# Depletion attraction in a slurry: the assumption of ideal coils

**Problem.** Free nonadsorbing polymer coils, treated as ideal depletants of radius $R$ and nominal volume fraction $f$, give two equal hard abrasive spheres of radius $a$ the contact energy

$$U_0=-kT\,f\left(1+\frac{3a}{2R}\right).\tag{1}$$

Show where ideality enters, derive the first correction when the coils repel one another, and evaluate it for a model of polyvinyl alcohol in an alumina slurry.

**Premises and conventions.**

- The solvent is a structureless background at temperature $T$, and $\beta=1/kT$.
- A coil centre cannot come closer than $R$ to an abrasive surface and feels no other force from it. The length $R$ does not depend on concentration.
- The coils are in equilibrium with a bulk solution of number density $n$ and osmotic pressure $\Pi$, and $f=4\pi R^3n/3$.
- The gap between the sphere surfaces is $h$. The depletion energy is $U(h)=\Omega(h)-\Omega(\infty)$, where $\Omega$ is the grand potential of the coils. Negative $U$ means attraction. Direct forces between the spheres are not part of $U$.

## (a) Where ideality enters

Place the spheres in a large periodic box. Let $X$ be the region forbidden to coil centres, the union of two spheres of radius $a+R$. Let $Y$ be the rest of the box, with volume $V_Y$. For a pair potential $u$ between coils and an activity $z$, normalised so that $z/n\to1$ at infinite dilution,

$$e^{-\beta\Omega}=\sum_{N=0}^{\infty}\frac{z^N}{N!}Z_N,\qquad Z_N=\int_Y d^3r_1\cdots\int_Y d^3r_N\,\exp\Big[-\beta\sum_{i<j}u(r_{ij})\Big].\tag{2}$$

**Ideality is the step $u=0$.** It factorises the integral into $Z_N=V_Y^N$, so that $\beta\Omega=-zV_Y$ and $z=n$. The grand potential then depends on the volume of $Y$ and not on its shape, and the pressure is $\Pi=nkT$.

For $0\le h\le2R$ the two forbidden spheres overlap, and $V_Y$ grows by the volume of their common lens. This lens consists of two spherical caps:

$$V_{\rm ov}=2\int_{a+h/2}^{a+R}\pi\left[(a+R)^2-x^2\right]dx=\frac{\pi}{12}(2R-h)^2(6a+4R+h).$$

Hence $U=-nkT\,V_{\rm ov}$. At contact $V_{\rm ov}=\tfrac43\pi R^3\,[1+3a/(2R)]$, which gives (1) for any ratio $a/R$.

## (b) The grand potential with interacting coils

Replace $u=0$ by a hard core that keeps coil centres at least a distance $d$ apart, with

$$d=2\lambda R,\qquad 0\le\lambda\le1.$$

Ideal coils have $\lambda=0$, and mutually impenetrable spheres of radius $R$ have $\lambda=1$. The function $g(r)=1-e^{-\beta u(r)}$ equals 1 for $r<d$ and 0 beyond. The second virial coefficient is

$$B=\frac12\int g\,d^3r=\frac{2\pi d^3}{3}.$$

Taking the logarithm of (2) to second order in $z$ gives

$$\beta\Omega=-zZ_1-\frac{z^2}{2}\left(Z_2-Z_1^2\right)=-zV_Y+\frac{z^2}{2}\int_Y\!\int_Y g(r_{12})\,d^3r_1\,d^3r_2 .$$

Write the inner integral as one over the whole box minus one over $X$. The double integral becomes $2BV_Y-K$, where

$$K=\int_Y d^3r_1\int_X d^3r_2\;g(r_{12}).$$

Therefore $\beta\Omega=-(z-Bz^2)V_Y-\tfrac12z^2K$.

In the bulk, $\beta\Pi=z-Bz^2$ and $n=z\,\partial(\beta\Pi)/\partial z=z-2Bz^2$. Inversion gives $z=n+2Bn^2$ to this order, so

$$\Omega=-\Pi V_Y-\tfrac12kT\,n^2K+O(n^3),\qquad \beta\Pi=n+Bn^2+O(n^3).\tag{3}$$

Dropping ideality thus has two effects of the same order. The pressure rises, and a boundary term appears. The boundary term lowers $\Omega$, because a coil within a distance $d$ of $X$ has fewer neighbours to avoid.

## (c) Two flat surfaces

Take two thick parallel plates with gap $H$. For $H\ge2R$ the coil centres occupy a slit of width $w=H-2R$.

At a normal separation $s$ with $|s|<d$, the integral of $g$ over the two lateral coordinates is the disc area $\pi(d^2-s^2)$. Consider pairs of points lying in two half-spaces a distance $w$ apart, one point in each. At given $s>w$, the first point can range over a depth $s-w$. The double integral of $g$ per unit area is then

$$M(w)=\int_w^d(s-w)\,\pi(d^2-s^2)\,ds=\frac{\pi}{12}(d-w)^3(3d+w)$$

for $0\le w\le d$, and $M=0$ for $w>d$.

An isolated boundary contributes $M(0)=\pi d^4/4$ to $K$ per unit area, so two distant faces contribute $2M(0)$. Across a slit, the pairs that reach from one forbidden region into the other must be removed, which leaves $2M(0)-2M(w)$. For $H<2R$ the slit is closed and the inner faces contribute nothing, while $V_Y$ gains $2R-H$ per unit area.

By (3), the interaction energy per unit area is

$$\beta W(H)=\begin{cases}-(n+Bn^2)(2R-H)+n^2\pi d^4/4, & 0\le H\le2R,\\ n^2M(H-2R), & 2R\le H\le2R+d,\\ 0, & H\ge2R+d.\end{cases}\tag{4}$$

## (d) The first correction for spheres

Add the premise $a\gg R$ and use the Derjaguin construction. At a distance $\rho$ from the line of centres the local gap is $H=h+\rho^2/a$. Since $W$ vanishes beyond $H=4R$, the contributing rings have $\rho^2\le4aR\ll a^2$. Each ring has area $2\pi\rho\,d\rho=\pi a\,dH$, so

$$U(h)=\pi a\int_h^\infty W(H)\,dH .$$

Insert (4) and use $\int_0^dM(w)\,dw=\pi d^5/15$. At contact,

$$\beta U(0)=-2\pi aR^2\,(n+Bn^2)+\pi^2an^2\left(\frac{Rd^4}{2}+\frac{d^5}{15}\right).$$

With $n=3f/(4\pi R^3)$ and $d=2\lambda R$, the term linear in $n$ is $-3af/(2R)$, the part of (1) that leads in $a/R$. The terms in $n^2$ are the required correction. Writing $U(0)=U_0+\Delta U$,

$$\boxed{\;\Delta U=-kT\,\frac{3a}{2R}\,c(\lambda)\,f^2,\qquad c(\lambda)=4\lambda^3-3\lambda^4-\frac45\lambda^5\;}\tag{5}$$

This is the term of order $f^2$, at leading order in $a/R$, for $0\le\lambda\le1$. The part $4\lambda^3$ comes from the raised pressure. The part $-3\lambda^4$ comes from the loss of two boundaries where the slit is closed. The part $-\tfrac45\lambda^5$ comes from the ring where the slit is open but narrower than $d$.

**Sign.** In $c=\lambda^3(4-3\lambda-\tfrac45\lambda^2)$ the bracket falls steadily from 4 to $1/5$ as $\lambda$ goes from 0 to 1. Thus $c>0$ for $0<\lambda\le1$, and the correction deepens the contact well at fixed $f$.

**Upper bound.** The derivative $c'=4\lambda^2(3-3\lambda-\lambda^2)$ changes from positive to negative at $\lambda_*=(\sqrt{21}-3)/2$. There $c$ takes its maximum, $c_*$ = 0.557. Dividing (5) by the leading part of (1), $U_0^{\rm lead}=-3kT\,af/(2R)$, gives the relative correction at leading order in $a/R$:

$$\frac{\Delta U}{U_0^{\rm lead}}=c(\lambda)\,f\le c_*f.\tag{6}$$

**Repulsive shoulder.** For $2R\le h<2R+d$ the ideal interaction is zero, whereas (4) gives a repulsion. At $h=2R$ its energy is

$$U(2R)=kT\,\frac{6a}{5R}\,\lambda^5f^2.\tag{7}$$

## (e) Size in the model slurry

Model the alumina particles as hard spheres and the excess polyvinyl alcohol as free coils that are assumed not to adsorb on them. The assumed parameters are $a$ = 100 nm, $R$ = 5 nm, $d$ = 6 nm and $f$ = 0.1, so that $\lambda$ = 0.600. All the numbers below belong to this model, and the corrections are evaluated at leading order in $a/R$, from (5)–(7).

Equation (1) gives $U_0/kT$ = −3.10. The table splits (5) into its pressure part, from $4\lambda^3$, and its boundary part, from the other two terms. Energies are in units of $kT$, and $a$, $R$ and $f$ are the same in every row.

| Case | $\lambda$ | $c$ | Pressure part | Boundary part | $\Delta U/kT$ | $\Delta U/U_0^{\rm lead}$ (%) |
|---|---|---|---|---|---|---|
| Assumed core | 0.600 | 0.413 | -0.259 | 0.135 | -0.124 | 4.13 |
| Largest correction | 0.791 | 0.557 | -0.595 | 0.427 | -0.167 | 5.57 |
| Impenetrable coils | 1 | 1/5 | -1.200 | 1.140 | -0.060 | 2 |

The boundary part cancels a share of the pressure part in each row. In the limit $a/R\to\infty$, replacing $nkT$ by $\Pi$ in the ideal result, without the boundary term, would overstate the correction by a factor of 2.09 for the assumed core and by a factor of 20 for impenetrable coils.

The plot below shows the correction (5) and its two parts against $\lambda$, at fixed $a$ = 100 nm, $R$ = 5 nm and $f$ = 0.1. For small cores the correction follows the pressure part, but the boundary part grows faster with $\lambda$ and nearly cancels it at $\lambda=1$. Their sum is therefore deepest at $\lambda_*$ = 0.791, where $\Delta U/kT$ = -0.167, and returns to -0.060 for impenetrable coils.

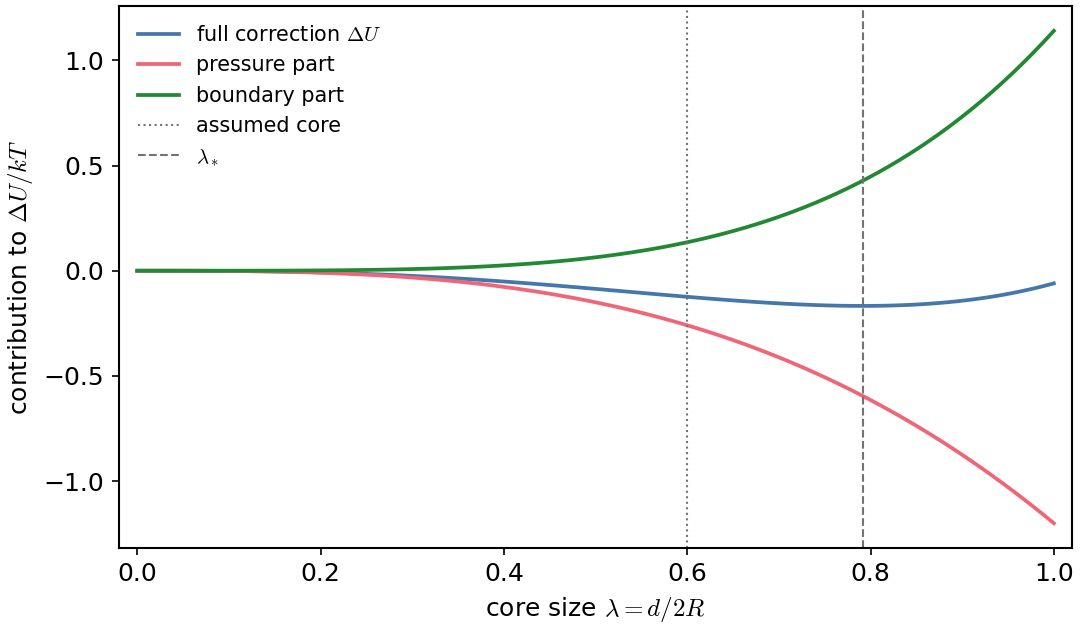

For the assumed core, the shoulder (7) has a height of 0.0187 $kT$. Adding (5) to (1) moves the contact energy from −3.10 $kT$ to −3.22 $kT$, which multiplies the Boltzmann factor $e^{-\beta U(0)}$ of a touching pair by 1.13.

**Answer.** At leading order in $a/R$, the first correction for coil–coil repulsion deepens the contact well of the model slurry by 4.13 %. At this order and the same $f$, it is at most $c_*f$ = 5.57 % for any core diameter between 0 and $2R$.